When a broad s band crosses a narrow d level, the simplest description ignores the coupling $V$ between them. Below the crossing, an electron in the upper band is then a d electron at rest; above it, an s electron moving at the bare s velocity $v_s$. The figure tests this step against a two-level model with rough, copper-like numbers: a free-electron s band, a flat d level and a coupling independent of the wavevector $k$. Only $V$ differs between the curves. The upper-band velocity $v_+$ is divided by $v_s$ at the same $k$, and this ratio equals the s share of the state, because the d part adds nothing to the motion.

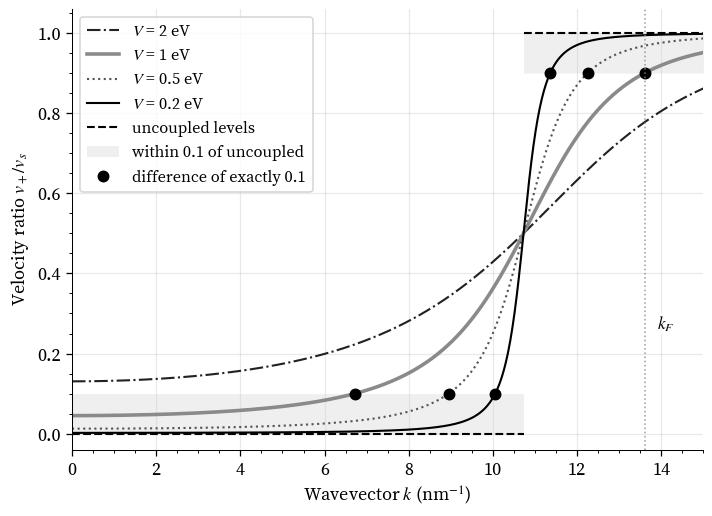

**The common crossing point, in the gap between the dashed lines.** All four curves pass through the same height here, whatever their coupling. The bare levels coincide, so even a weak coupling mixes them equally. Reducing $V$ therefore never rescues the step formula at this wavevector. It only narrows the region around it where the formula fails.

**The two dots on the thick grey curve.** Between them, the step is wrong by more than 0.1 of $v_s$. They sit at about 6.7 and 13.6 nm⁻¹, unequally far from the crossing at 10.7 nm⁻¹. Converted to energy with $\hbar^2/2m_e = 0.0381$ eV nm², the two sides match:

$$0.0381\,(13.6^2-10.7^2)\approx 2.7\ \text{eV}$$

$$0.0381\,(10.7^2-6.7^2)\approx 2.7\ \text{eV}$$

The lopsidedness in $k$ comes from the parabola, which climbs faster at larger $k$. What counts is the separation of the bare levels, $\Delta=\varepsilon_s-\varepsilon_d$, where $\varepsilon_s$ and $\varepsilon_d$ are the s and d energies before coupling. The step is good to 0.1 of $v_s$ when

$$|\Delta|\ \ge\ \tfrac{8}{3}\,V .$$

**The four inner dots.** These mark the same limit for the two weaker couplings. Read their wavevectors and repeat the conversion: each energy distance from the crossing should again be close to $8V/3$, within the reading error. The excluded window is thus $16V/3$ wide in bare s energy, more than five times the coupling. Inside it, use the full expression, which costs little more:

$$\frac{v_+}{v_s}=\frac12\left(1+\frac{\Delta}{\sqrt{\Delta^2+4V^2}}\right).$$

**The dash-dotted curve near the left axis.** This curve has no dots. For $V=2$ eV the rule demands a separation of 5.3 eV, but the bottom of the s band lies only 4.4 eV below the d level. Just to the right of the axis, the electron therefore still moves at about 0.13 of $v_s$, where the step says that it rests. On the axis itself both velocities are zero, and the curve shows the s share, which is the limit of their ratio. The lower shaded region can be reached only if $V$ is below about $3\times4.4/8\approx1.6$ eV. On the right, the curve also stays outside the shading up to the edge of the plot.

**The vertical line at $k_F$.** With one electron per atom in the upper band, this is the last filled wavevector, and so the one that matters for conduction. The chosen numbers place the upper dot of the thick grey curve on this line, making 1 eV the largest coupling for which the step meets the 0.1 tolerance at the Fermi surface. Now compare how far the thick grey and dotted curves fall short of 1 along the line. Halving the coupling cuts the shortfall to roughly a third. Far from the crossing it would fall to a quarter, since the error there varies as $(V/\Delta)^2$. Accuracy therefore improves faster than the coupling weakens.

This limit at $k_F$ relies on the coupling being constant. If $V$ instead grew as $k^2$, reaching the same 1 eV at $k_F$, the velocity there would be about 9% higher and almost equal to $v_s$, although the s share would be unchanged. The boundary belongs to this model; it is not a prediction for copper, whose real Fermi surface is not a sphere.

**The lower shaded strip, compared with the upper one.** Both strips have the same height, but they do not offer the same kind of accuracy. At the upper edge of validity, the true ratio is 0.9 and the formula says 1, so a travel time over a fixed distance comes out 10% too short. In the lower strip the formula says zero, and the travel time becomes infinite. The density of states, which contains $1/v_+$, fails in the same way. There the step is adequate for saying that an electron is slow compared with a bare s electron, but not for saying how slow. For that, follow the curve inside the strip: its small height is the entire velocity, in units of $v_s$, borrowed from the s band.